Exponential band tail from alloy disorder in an InGaN well: limits and scaling

1. Model and conventions

Electrons occupy one parabolic band of mass m in an InGaN layer 0 < z < L between GaN barriers. The mean band edge is U for z < 0, eFz inside the layer and U + eFL for z > L. Here U is the band offset, e the elementary charge and F the polarisation field. The lowest subband has the real, normalised envelope χ(z).

Each cation site in the layer has volume v and independently holds indium (n = 1) with probability x, or gallium (n = 0). It contributes a contact potential of strength av(n − x), where a < 0 is the slope of the band edge with x. Averaging over χ² gives an in-plane potential V(r) of zero mean. Since n has variance x(1 − x) and the site density is 1/v,

⟨V(r)V(r′)⟩ = G δ²(r − r′),   G = a²x(1 − x)vI₄,   Iₖ = ∫χᵏ dz.

The integrals Iₖ run over the layer, because the barriers contain no alloy.

E > 0 denotes depth below the subband edge. We assume noninteracting electrons, wavefunctions that vary slowly on the cation spacing, and E small compared with the gap to other states of the z motion. Laplace's method gives the density of states as exp(−S) up to a prefactor. Here S ≫ 1 is the least cost (negative log-probability) of a fluctuation that binds at depth E.

2. Dimensional analysis

For Gaussian white noise in d dimensions, a fluctuation costs S = ∫V² dᵈr/(2G). Binding a state of radius ξ at depth E takes a potential of order E + ħ²/(2mξ²) across that radius, at a cost of order [E + ħ²/(2mξ²)]²ξᵈ/G. For d < 4 this cost is least at a radius of order R = ħ/√(2mE), where the potential is of order E. Hence, for d < 4, S ∼ E²Rᵈ/G ∝ E^(2 − d/2), which is linear in E for d = 2.

In the plane, G has the dimension energy² × length² and ħ²/m has energy × length². The energy formed from them is mG/ħ², so a pure number remains to be found.

3. The pure number

Take a normalised in-plane state ψ with kinetic energy K, and define Jₖ = ∫ψᵏ d²r. Binding at depth E requires the potential energy W = ∫Vψ² d²r to equal −(E + K). By the Cauchy–Schwarz inequality the cheapest such potential is V = −(E + K)ψ²/J₄, with

S = (E + K)²/(2GJ₄).

Shrinking ψ by a factor t multiplies both K and J₄ by t². The minimum over t lies at K = E, where S = 2EK/(GJ₄) and K/J₄ is independent of size. Minimising over shape gives the density of states

ρ(E) ∝ exp(−E/E₀),   E₀ = mG/(cħ²),   c = min (∫|∇ψ|² d²r)/J₄.

Trial functions bound c from above. A Gaussian gives 2π. The family ψ ∝ exp(−s)/√s, with s = √(r² + b²) in any length unit, gives 5.85 at its optimum b = 0.91. We use this variational value for c. Diagonalising the Hamiltonian with the corresponding V returns the depth E to within one part in a thousand.

4. Depth and composition

The premise S ≫ 1 means E ≫ E₀, which sets the shallow crossover. Above the edge, the golden rule with the density of states m/(2πħ²) per spin gives a level width mG/ħ² = cE₀. The same scale therefore governs both sides of the edge.

At greater depth the binary statistics of the sites enter. The second and third cumulants of W are

κ₂ = GJ₄,   κ₃ = a³v²x(1 − x)(1 − 2x)I₆J₆.

The Legendre transform of the cumulant series gives S = W²/(2κ₂) − κ₃W³/(6κ₂³) + …. Because S is stationary in ψ, its first-order change follows from the unperturbed state, for which W = −2E:

S = (E/E₀)(1 − E/Eₓ + …),
Eₓ = 3|a|x(1 − x)/[2γ(1 − 2x)],   γ = I₆J₆/(I₄²J₄²).

This correction raises the tail for x < 1/2, vanishes at x = 1/2 and lowers the tail for x > 1/2. The pure exponential requires E₀ ≪ E ≪ |Eₓ|.

At fixed χ, E₀ ∝ x(1 − x). It is linear in a dilute alloy, with relative correction −x, peaks at x = 1/2 and is symmetric about that point. The factor x(1 − x) cancels in Eₓ/E₀, so this ratio stays finite as x → 0.

5. Well width at zero field

Define λ = ħ/√(2mU) and w = L/(2λ). Inside the layer χ ∝ cos[θ(2z/L − 1)], and matching to the exponential tails gives θ = w cos θ with 0 < θ < π/2. Normalising and integrating,

LI₄ = [3/2 + (sin 2θ)/θ + (sin 4θ)/(8θ)]/[1 + (cot θ)/θ]².

For a narrow well, θ ≈ w(1 − w²/2) and

I₄ ≈ [L³/(4λ⁴)](1 − L²/λ²).

Thus E₀ ∝ m³U²L³: the envelope spreads into the ordered barriers. If U = |a|x, this regime is reached as x → 0 at fixed L, and E₀ ∝ x³.

For a wide well, θ ≈ (π/2)(1 − 1/w) and

I₄ ≈ [3/(2L)](1 − 2λ/L).

Now E₀ ∝ m/L, because the electron averages over more sites. The two regimes meet in a maximum of E₀ at L* = 2.66λ.

6. Polarisation field with hard walls

Let U → ∞ and define ℓ = [ħ²/(2meF)]^(1/3). With u = πz/L − π/2, the Hamiltonian in units of π²ħ²/(2mL²) is −d²/du² + gu, up to a constant, where g = [L/(πℓ)]³.

For weak fields, solving order by order with χ = 0 at the walls gives χ ∝ cos u + gχ₁ + g²χ₂. With p = π²/4,

χ₁ = [(u² − p) sin u + u cos u]/4,
χ₂ = [(5 + 2p)u² − u⁴](cos u)/32 + 5u(u² − p)(sin u)/48.

The linear term in I₄ vanishes by parity, and normalising leaves

I₄ ≈ [3/(2L)][1 + (2π² − 15)g²/96].

For strong fields χ ∝ Ai(y), where y = z/ℓ − ζ and −ζ is the first zero of the Airy function Ai. Then I₄ = C/ℓ, with C = ∫Ai⁴ dy/(∫Ai² dy)² = 0.417, integrated from −ζ to infinity. Hence E₀ ∝ m^(4/3)F^(1/3), independent of L.

The far wall, at Y = L/ℓ − ζ ≫ 1, replaces Ai by Ai − εBi, with ε = Ai(Y)/Bi(Y). By Airy's equation the norm equals the squared slope at the near wall minus that at the far wall. By the Wronskian the latter is 1/[πBi(Y)]² ≈ √Y exp(−4Y^(3/2)/3)/π. The other changes are of order ε, smaller by a factor of order 1/√Y, so

I₄ ≈ (C/ℓ){1 + 2√Y exp(−4Y^(3/2)/3)/[πAi′(−ζ)²]}.

The leading terms 3/(2L) and C/ℓ cross at L = 3.59ℓ, which defines the crossover field

F* = [ħ²/(2me)][3/(2CL)]³.

7. Numbers for a model blue InGaN well

All parameters are assumed, and the results belong to this model: m = 0.2 electron masses, |a| = 2 eV, x = 0.2, v = 0.025 nm³, L = 3 nm, F = 0.15 V/nm and U = |a|x = 0.40 eV.

Then λ = 0.690 nm and ℓ = 1.08 nm. The well is wider than L* = 1.83 nm, and the field is below the hard-wall crossover F* = 0.327 V/nm.

For nonzero field we combine Ai and Bi inside the layer, and either set χ to zero at the walls or match it to exponential tails. The four cases give:

Hard walls, no field: I₄ = 0.500 nm⁻¹, E₀ = 3.59 meV
Hard walls, with field: I₄ = 0.511 nm⁻¹, E₀ = 3.67 meV
Finite barriers, no field: I₄ = 0.314 nm⁻¹, E₀ = 2.25 meV
Finite barriers, with field: I₄ = 0.309 nm⁻¹, E₀ = 2.22 meV

With hard walls, g = 0.686 and the field raises E₀ by 2.2 percent; the weak-field formula gives 2.3 percent. Barrier penetration changes E₀ more than the field does.

Compared with hard walls, finite barriers of height U = 0.40 eV give a smaller E₀ at every well width, as the plot shows for zero field with m, a, x and v as above. The hard-wall result grows as 1/L when the well narrows, whereas the finite-barrier result peaks at L* = 1.83 nm and then falls as the envelope spreads into the ordered barriers. The curves approach each other in wide wells, but at L = 3 nm penetration still lowers E₀ by 37 percent.

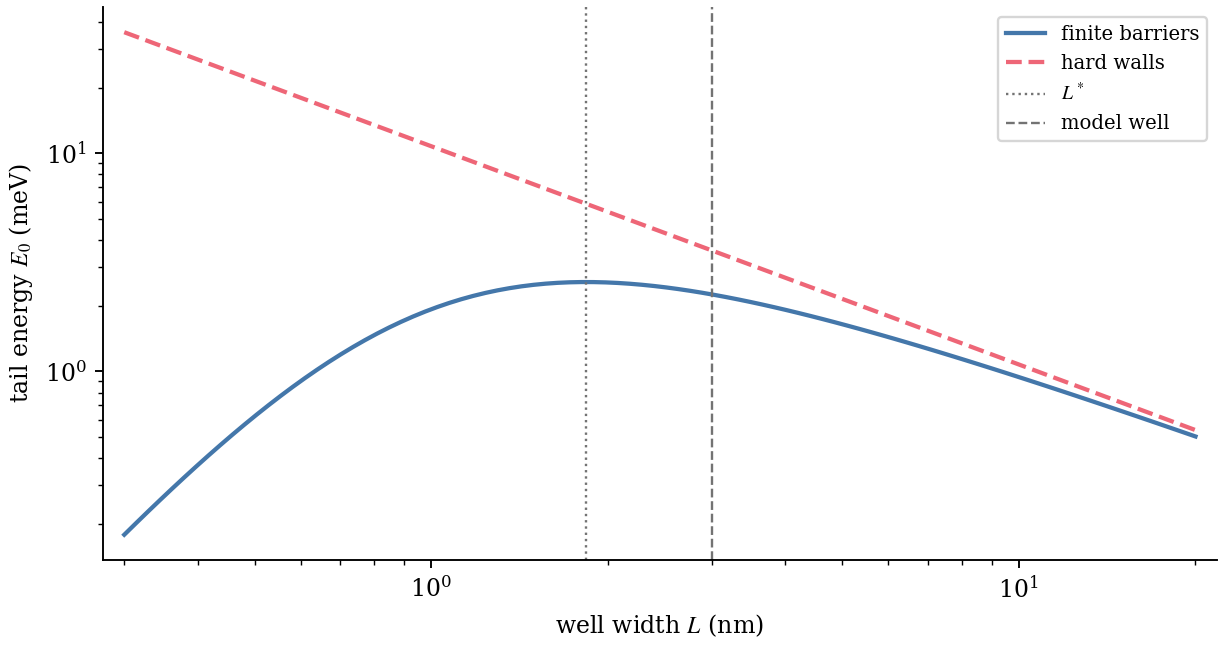

For finite barriers with field, G = 0.00494 eV² nm², γ = 2.08 and Eₓ = 384 meV. At E = 10E₀ the radius is R = 2.93 nm, against a cation spacing v^(1/3) = 0.292 nm, and the third cumulant lowers S by 5.8 percent. The subband lies 135 meV below the lower barrier, which is less than Eₓ. In this well the single-subband premise therefore bounds the exponential range before the depth Eₓ is reached.